# H-theorem for the Fokker–Planck equation

## 1. Premises and conventions

I work with probability densities $p(x,t)$ on an open, connected region $\Omega\subseteq\mathbb R^n$. I write $\partial_i=\partial/\partial x_i$, sum over repeated indices, and let an integral without limits run over $\Omega$. I take the Fokker–Planck equation in the form

$$
\partial_t p=-\partial_i J_i[p],\qquad J_i[p]=A_i\,p-\partial_j\left(D_{ij}\,p\right). \tag{1}
$$

In this convention the diffusion matrix $D$ carries no factor $1/2$: equation (1) belongs to the Itô process whose increments have mean $A_i\,dt$ and covariance $2D_{ij}\,dt$.

For the H-theorem I use three premises.

- **P1.** The coefficients $A_i$ and $D_{ij}$ are smooth and do not depend on $p$. They may depend on $x$ and $t$. The matrix $D$ is symmetric and positive semidefinite.
- **P2.** The densities $p_1$ and $p_2$ solve (1) for $t\ge0$ with the same coefficients. Both are smooth, strictly positive and normalised to 1.
- **P3.** At a boundary of $\Omega$ the densities stay smooth and positive, and the normal component of each current vanishes. Where $\Omega$ extends to infinity, the densities decay fast enough for the surface terms there to vanish. The integrals I form converge, also at $t=0$, and may be differentiated under the integral sign.

For the statements about the stationary state I add two more.

- **P4.** The coefficients do not depend on time, and $D$ is positive definite at every point of $\Omega$.
- **P5.** A stationary solution $p_*$ exists that can serve as $p_2$ in P2 and P3.

I compare two solutions through their ratio $r$, their relative entropy $H$ and their distance $\Delta$:

$$
r=\frac{p_1}{p_2},\qquad H=\int p_1\ln r\;d^nx,\qquad \Delta=\int|p_1-p_2|\;d^nx. \tag{2}
$$

## 2. The sign of H

The integrand $p_1\ln r$ can have either sign, so I first rewrite it. I define

$$
\varphi(r)=r\ln r-r+1,\qquad \varphi'(r)=\ln r,\qquad \varphi''(r)=\frac1r .
$$

Since $\varphi(1)=\varphi'(1)=0$ and $\varphi''>0$, the function $\varphi$ vanishes at $r=1$ and is positive at every other $r>0$. Multiplying by $p_2$ gives $p_2\varphi(r)=p_1\ln r-p_1+p_2$. The last two terms cancel on integration because both densities are normalised, so

$$
H=\int p_2\,\varphi(r)\,d^nx\;\ge\;0. \tag{3}
$$

The integrand in (3) is continuous and non-negative. Hence $H=0$ forces $r=1$ everywhere, that is $p_1=p_2$.

## 3. The rate of change of H

I carry out the calculation for a general smooth convex function $f(r)$ and the functional

$$
H_f=\int p_2\,f(r)\,d^nx ,
$$

because one choice of $f$ gives $H$ and another controls $\Delta$. I abbreviate the two currents as $J_i^{(1)}=J_i[p_1]$ and $J_i^{(2)}=J_i[p_2]$.

**Step 1: relate the two currents.** I insert $p_1=rp_2$ into the current of (1) and use the product rule:

$$
J_i^{(1)}=r\,A_i\,p_2-r\,\partial_j(D_{ij}p_2)-p_2D_{ij}\,\partial_j r .
$$

By P2 both solutions have the same coefficients, so the first two terms make up $rJ_i^{(2)}$. Therefore

$$
J_i^{(1)}-r\,J_i^{(2)}=-p_2D_{ij}\,\partial_j r. \tag{4}
$$

**Step 2: differentiate the integrand.** Differentiating $p_1=rp_2$ in time gives $p_2\,\partial_t r=\partial_tp_1-r\,\partial_tp_2$. The chain rule then yields

$$
\partial_t(p_2f)=f'\,\partial_tp_1+(f-rf')\,\partial_tp_2 ,
$$

and I replace both time derivatives by means of (1):

$$
\partial_t(p_2f)=-f'\,\partial_iJ_i^{(1)}-(f-rf')\,\partial_iJ_i^{(2)} .
$$

**Step 3: split off a divergence.** I define the flux

$$
G_i=f'\,J_i^{(1)}+(f-rf')\,J_i^{(2)} .
$$

Its two prefactors have the gradients $\partial_if'=f''\,\partial_ir$ and $\partial_i(f-rf')=-rf''\,\partial_ir$. With these, the result of Step 2 becomes

$$
\partial_t(p_2f)=-\partial_iG_i+f''\,(\partial_ir)\left(J_i^{(1)}-rJ_i^{(2)}\right).
$$

The last bracket is the left side of (4), so I obtain the local balance

$$
\partial_t(p_2f)+\partial_iG_i=-p_2\,f''(r)\,D_{ij}\,\partial_ir\,\partial_jr. \tag{5}
$$

**Step 4: integrate.** By the divergence theorem the term $\partial_iG_i$ integrates to a surface term. On a boundary $G_i$ is a linear combination of two currents with vanishing normal components, and at infinity the surface term vanishes by P3. What remains is

$$
\frac{dH_f}{dt}=-\int p_2\,f''(r)\,D_{ij}\,\partial_ir\,\partial_jr\;d^nx\;\le\;0. \tag{6}
$$

The sign follows from $p_2>0$, from $f''\ge0$ and from the positive semidefiniteness of $D$.

**Step 5: choose $f=\varphi$.** Now $f''=1/r$ and $\partial_ir=r\,\partial_i\ln r$. The weight in (6) becomes $p_2\,r^2/r=p_1$, and I arrive at the **H-theorem**:

$$
\boxed{\;\frac{dH}{dt}=-\mathcal I,\qquad 
\mathcal I=\int p_1\,D_{ij}\,\partial_i\ln\frac{p_1}{p_2}\;\partial_j\ln\frac{p_1}{p_2}\;d^nx\;\ge\;0\;} \tag{7}
$$

I call $\mathcal I$ the dissipation. The derivation used P1 to P3 and neither stationarity nor detailed balance, so (7) covers time-dependent coefficients and drifts that have no potential.

**Step 6: choose a smoothed absolute value.** For $\varepsilon>0$ the function $f_\varepsilon(r)=\sqrt{(r-1)^2+\varepsilon^2}$ has $f_\varepsilon''=\varepsilon^2/f_\varepsilon^3>0$, so (6) applies to it. It exceeds $|r-1|$ by at most $\varepsilon$, and integration against $p_2$ gives $\Delta\le H_{f_\varepsilon}\le\Delta+\varepsilon$. For $t'\ge t$ I therefore have

$$
\Delta(t')\le H_{f_\varepsilon}(t')\le H_{f_\varepsilon}(t)\le\Delta(t)+\varepsilon .
$$

Letting $\varepsilon\to0$ shows that the distance does not increase:

$$
\Delta(t')\le\Delta(t)\qquad\text{for } t'\ge t. \tag{8}
$$

## 4. Uniqueness of the stationary state

I now add P4 and suppose that $p_1$ and $p_2$ are both stationary and satisfy P2 and P3. Then $H$ is constant in time, and (7) gives $\mathcal I=0$. The integrand of $\mathcal I$ is continuous and non-negative, so it vanishes at every point. Because $p_1>0$ and $D$ is positive definite, this requires $\partial_i\ln r=0$ for all $i$. On a connected region $r$ is then a constant, and normalisation fixes that constant at 1. Within the class set by P2 and P3 there is thus at most one stationary density.

Existence does not follow from P4. For $A=0$ and constant $D>0$ on the whole line, the stationary equation is $\partial_x^2p=0$, and none of its solutions is both positive and normalisable. For this reason I keep P5 as a separate premise.

## 5. Attraction to the stationary state

I assume P1 to P5, set $p_2=p_*$, and let $p_1=p$ be any solution admitted by P2 and P3. By (3) and (7), $H$ is non-increasing and bounded below, so it has a limit. To show that $p$ approaches $p_*$, I bound the distance $\Delta$ in terms of the dissipation.

**Step 1: the dissipation becomes small along a sequence of times.** Integrating (7) and using $H\ge0$ gives

$$
\int_0^\infty\mathcal I(t)\,dt\le H(0)<\infty .
$$

A non-negative function with a finite integral cannot stay above a positive constant at all late times. Hence there are times $t_k\to\infty$ with $\mathcal I(t_k)\to0$.

**Step 2: probability does not escape.** I choose a bounded, connected region $K$ with smooth boundary whose closure lies in $\Omega$. I denote the probabilities outside $K$ by

$$
\delta=\int_{\Omega\setminus K}p_*\,d^nx,\qquad q(t)=\int_{\Omega\setminus K}p\,d^nx .
$$

By enlarging $K$ I can make $\delta$ as small as I wish. Jensen's inequality for the convex function $r\ln r$, applied with the weight $p_*$ separately outside and inside $K$, gives

$$
H\ge q\ln\frac q\delta+(1-q)\ln\frac{1-q}{1-\delta}\ge q\ln\frac1\delta-\ln2 .
$$

For the second inequality I used $q\ln q+(1-q)\ln(1-q)\ge-\ln2$ and dropped the non-negative term $-(1-q)\ln(1-\delta)$. The H-theorem supplies $H(t)\le H(0)$, so at all times

$$
q(t)\le q_\delta=\frac{H(0)+\ln2}{\ln(1/\delta)}. \tag{9}
$$

The bound $q_\delta$ does not depend on time and tends to zero with $\delta$.

**Step 3: small dissipation makes the ratio nearly constant on $K$.** With $g=\sqrt r$ I have $\partial_i\ln r=2\,\partial_ig/g$ and $p=p_*g^2$, so

$$
\mathcal I=4\int p_*\,D_{ij}\,\partial_ig\,\partial_jg\;d^nx .
$$

On the closure of $K$, both $p_*$ and the smallest eigenvalue of $D$ lie between positive constants, by continuity and P4. The Poincaré inequality for a bounded, connected, smooth region therefore gives

$$
\int_Kp_*\,(g-\bar g)^2\,d^nx\le B_K\,\mathcal I .
$$

Here $\bar g$ is the mean of $g$ over $K$ with weight $p_*$, and the constant $B_K$ does not depend on time.

In the norm $\|u\|^2=\int_Kp_*u^2\,d^nx$ I have $\|g\|^2=1-q\le1$, and the Cauchy–Schwarz inequality gives $\|\bar g\|\le\|g\|$. Factorising $r-\bar g^2=(g-\bar g)(g+\bar g)$ and using Cauchy–Schwarz again, I find

$$
\int_Kp_*\,|r-\bar g^2|\,d^nx\le\|g-\bar g\|\,\|g+\bar g\|\le\eta,\qquad \eta=2\sqrt{B_K\,\mathcal I}. \tag{10}
$$

**Step 4: normalisation fixes the constant.** Without the absolute value, the integral in (10) equals $(1-q)-\bar g^2(1-\delta)$, so the modulus of this quantity is at most $\eta$. The triangle inequality then gives

$$
(1-\delta)\,|\bar g^2-1|\le\eta+q+\delta .
$$

I split $|r-1|\le|r-\bar g^2|+|\bar g^2-1|$ and integrate with the weight $p_*$. The region $K$ contributes at most $2\eta+q+\delta$ to $\Delta$, and its complement contributes at most $q+\delta$. Together with (9) this gives

$$
\Delta(t)\le4\sqrt{B_K\,\mathcal I(t)}+2\,(q_\delta+\delta). \tag{11}
$$

**Step 5: take the limits.** By (8), $\Delta(t)$ has a limit as $t\to\infty$, and I may evaluate it along the times $t_k$. At fixed $K$ the first term of (11) then tends to zero, so the limit is at most $2(q_\delta+\delta)$. The limit does not depend on $K$, and this bound tends to zero as I enlarge $K$. Hence

$$
\lim_{t\to\infty}\int|p(x,t)-p_*(x)|\,d^nx=0. \tag{12}
$$

Under P1 to P5 the stationary state is therefore unique and attracting. The mean of a bounded observable $O(x)$ differs from its stationary mean by at most $\Delta\,\sup|O|$, so it converges as well.

## 6. H as excess free energy

I now let the system have a time-independent energy $U(x)$ and be coupled to one bath at temperature $T$. I assume that drift and diffusion obey the Einstein relation in the form

$$
A_i=\partial_jD_{ij}-\frac{D_{ij}\,\partial_jU}{k_BT}. \tag{13}
$$

When I insert (13) into (1), the derivatives of $D$ cancel and the current becomes

$$
J_i=-D_{ij}\left(\partial_jp+\frac{p\,\partial_jU}{k_BT}\right).
$$

The bracket vanishes for the Boltzmann density

$$
p_{\rm eq}=\frac{e^{-U/k_BT}}{Z},\qquad Z=\int e^{-U/k_BT}\,d^nx ,
$$

where I assume $Z$ to be finite. Thus $p_{\rm eq}$ is stationary and I can take it as $p_2$.

For any density I define the mean energy, the entropy and the free energy by

$$
\langle U\rangle=\int p\,U\,d^nx,\qquad S=-k_B\int p\ln p\;d^nx,\qquad F[p]=\langle U\rangle-TS .
$$

Inside the logarithms I measure $x$ in a fixed unit, which cancels from differences of $S$ or $F$. Substituting $\ln p_{\rm eq}=-U/k_BT-\ln Z$ into (2) gives

$$
k_BT\,H=\langle U\rangle-TS+k_BT\ln Z .
$$

For $p=p_{\rm eq}$ the left side is zero, which identifies $F[p_{\rm eq}]=-k_BT\ln Z$. I conclude that

$$
k_BT\,H=F[p]-F[p_{\rm eq}],\qquad \frac{dF}{dt}=-k_BT\,\mathcal I\le0. \tag{14}
$$

So $k_BT\,H$ is the excess free energy, with $T$ the temperature of the bath.

Since $U$ does not depend on time, no work is done, and I count $-d\langle U\rangle/dt$ as the heat delivered to the bath per unit time. The entropy of system and bath together then changes at the rate

$$
\frac{dS_{\rm tot}}{dt}=\frac{dS}{dt}-\frac1T\frac{d\langle U\rangle}{dt}=-\frac1T\frac{dF}{dt}=k_B\,\mathcal I\ge0. \tag{15}
$$

## 7. A capacitor after a temperature step of its resistor

**The model.** I connect an ideal capacitor $C$ across an ideal resistor $R$ and assume both values to be independent of voltage and temperature. The resistor is the bath. I describe its thermal noise by a classical Gaussian white current $\xi(t)$ of zero mean and of the strength given by Nyquist's theorem. Charge conservation gives the Langevin equation for the capacitor voltage $V$:

$$
C\,\frac{dV}{dt}=-\frac VR+\xi(t),\qquad \langle\xi(t)\,\xi(t')\rangle=\frac{2k_BT}{R}\,\delta(t-t').
$$

In this formula $\delta$ is the Dirac function. The voltage increment has mean $-V\,dt/RC$ and variance $2k_BT\,dt/RC^2$. In the convention of (1) I therefore have

$$
\partial_tp=\partial_V\!\left(\frac V\tau\,p\right)+D\,\partial_V^2p,\qquad \tau=RC,\qquad D=\frac{k_BT}{RC^2}. \tag{16}
$$

The drift $-V/\tau$ satisfies (13) with $U=CV^2/2$. The Boltzmann density is a Gaussian of zero mean and variance $\sigma_T^2=k_BT/C=D\tau$.

I let the circuit be in equilibrium at $T_0$ for $t<0$ and switch the resistor instantaneously to $T\ne T_0$ at $t=0$. Drift and diffusion stay finite, so the voltage does not jump, and the initial density is a Gaussian of variance $k_BT_0/C$. For $t\ge0$ both the actual density $p$ and the Boltzmann density at the new temperature solve (16), as P2 demands.

**The solution.** I try a normalised Gaussian of zero mean and variance $\sigma^2(t)$. It obeys the identities

$$
Vp=-\sigma^2\,\partial_Vp,\qquad \partial_tp=\frac12\,\frac{d\sigma^2}{dt}\,\partial_V^2p .
$$

Every term of (16) is then proportional to $\partial_V^2p$, and the equation reduces to $d\sigma^2/dt=2D-2\sigma^2/\tau$. For the variance ratio $y=\sigma^2/\sigma_T^2$ this reads

$$
\frac{dy}{dt}=-\frac2\tau\,(y-1),\qquad y(t)=1+(y_0-1)\,e^{-2t/\tau},\qquad y_0=\frac{T_0}{T}. \tag{17}
$$

The logarithm of the ratio of the two Gaussians is

$$
\ln r=-\frac12\ln y+\frac{V^2}{2\sigma_T^2}\left(1-\frac1y\right). \tag{18}
$$

For $f=\varphi$ and $f=f_\varepsilon$, all integrands and fluxes of Section 3 are bounded by polynomials times Gaussians, so P3 holds.

**The two sides of the theorem.** Averaging (18) with $\langle V^2\rangle=y\,\sigma_T^2$ gives

$$
H=\frac12\left(y-1-\ln y\right). \tag{19}
$$

The gradient of (18) is $\partial_V\ln r=V(y-1)/(y\,\sigma_T^2)$. The integral in (7) is therefore

$$
\mathcal I=D\,\frac{(y-1)^2}{y^2\,\sigma_T^4}\,\langle V^2\rangle=\frac{(y-1)^2}{\tau\,y}. \tag{20}
$$

Independently of (7), I differentiate (19) with the help of (17):

$$
\frac{dH}{dt}=\frac12\left(1-\frac1y\right)\left(-\frac2\tau\right)(y-1)=-\frac{(y-1)^2}{\tau\,y}.
$$

This equals $-\mathcal I$, as the theorem requires, and it is negative after heating and after cooling alike.

**The speed of relaxation.** Subtracting twice (19) from $\tau$ times (20) gives

$$
\tau\,\mathcal I-2H=\frac1y-1+\ln y=\frac{\varphi(y)}{y}\ge0 .
$$

Hence $dH/dt\le-2H/\tau$, so $H\,e^{2t/\tau}$ does not increase and

$$
H(t)\le H(0)\,e^{-2t/\tau}. \tag{21}
$$

As $y\to1$, the ratio $H/(y-1)^2$ tends to $1/4$. By (17), $H$ is thus asymptotic at late times to $\frac14(y_0-1)^2e^{-4t/\tau}$.

**The distance.** By (18) the two densities cross at $V=\pm V_c$, where $V_c^2=\sigma_T^2\,y\ln y/(y-1)$. Both are normalised, so $\Delta$ is twice the modulus of the difference between their probabilities for $|V|<V_c$:

$$
\Delta=2\left|\operatorname{erf}\!\left(a\sqrt y\right)-\operatorname{erf}(a)\right|,\qquad a=\sqrt{\frac{\ln y}{2(y-1)}}. \tag{22}
$$

As $y\to1$, $a$ tends to $1/\sqrt2$ and $\Delta$ tends to zero, in agreement with (12).

**The entropy balance.** The mean energy is $\langle U\rangle=\frac12k_BT\,y$, and the entropy of the Gaussian is $\frac12k_B\ln y$ plus a constant. Over the whole relaxation, the heat $Q$ delivered to the resistor and the entropy change of the capacitor are

$$
Q=\frac12k_B\,(T_0-T),\qquad S(\infty)-S(0)=-\frac12k_B\ln y_0 .
$$

The total entropy produced is therefore

$$
\frac QT+S(\infty)-S(0)=\frac{k_B}{2}\left(y_0-1-\ln y_0\right)=k_B\,H(0), \tag{23}
$$

which is the time integral of (15).

## 8. Numerical illustration

I take a model circuit node with an assumed capacitance of 1 fF and an assumed resistance of 10⁶ Ω, and I cool the resistor from 450 K to 300 K. All values below belong to this model.

The time constant $\tau$ is 1 ns and the initial variance ratio $y_0$ is 1.50. The root-mean-square voltage $\sigma$ relaxes from 2.49 mV to 2.04 mV. Equations (14), (17), (19), (20) and (22) give the following course.

| $t/\tau$ | $\sigma$ (mV) | $H$ | $k_BT\,H$ (meV) | $\tau\,\mathcal I$ | $\Delta$ |
|---|---|---|---|---|---|
| 0 | 2.49 | 0.0473 | 1.22 | 0.167 | 0.196 |
| 1/4 | 2.32 | 0.0192 | 0.496 | 0.0706 | 0.128 |
| 1/2 | 2.21 | 0.00755 | 0.195 | 0.0286 | 0.0817 |
| 1 | 2.10 | 0.00110 | 0.0283 | 0.00429 | 0.0317 |
| 2 | 2.04 | 2.08 × 10⁻⁵ | 5.39 × 10⁻⁴ | 8.31 × 10⁻⁵ | 0.00441 |

Both $H$ and $\Delta$ fall from row to row, as (7) and (8) require. Solving (17) and (19) for the time at which the excess free energy has dropped to the fraction 0.01 of its initial value, I find 1.21 ns. This is shorter than the 2.30 ns by which the bound (21) guarantees that drop.

The step from $\tau\,\mathcal I\ge2H$ to the bound (21) discards the term $\varphi(y)/y$, and to show the effect I plot $H(t)/H(0)$ on a logarithmic axis for $y_0$ = 1.50 and $\tau$ = 1 ns. The exact curve starts together with the bound $e^{-2t/\tau}$ but approaches the asymptote $(y_0-1)^2e^{-4t/\tau}/[4H(0)]$, which falls twice as steeply. It therefore reaches the marked fraction 0.01 in little more than half the guaranteed time.

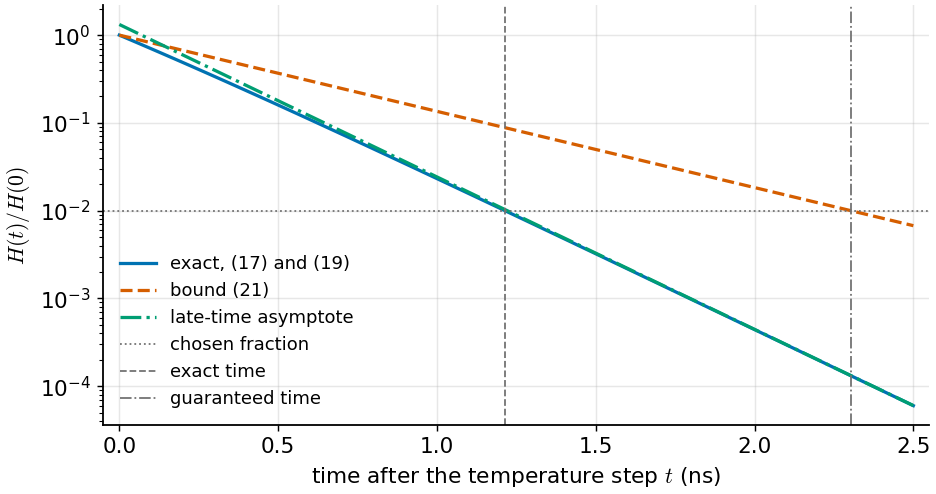

Over the whole relaxation the capacitor delivers a heat of 6.46 meV to the resistor, whose entropy rises by 0.250 $k_B$. The voltage distribution narrows, and the entropy of the capacitor falls by the smaller amount 0.203 $k_B$. By (23) the net entropy production is 0.0473 $k_B$. Multiplied by the final temperature it gives 1.22 meV, the excess free energy $k_BT\,H(0)$ that the capacitor held just after the step.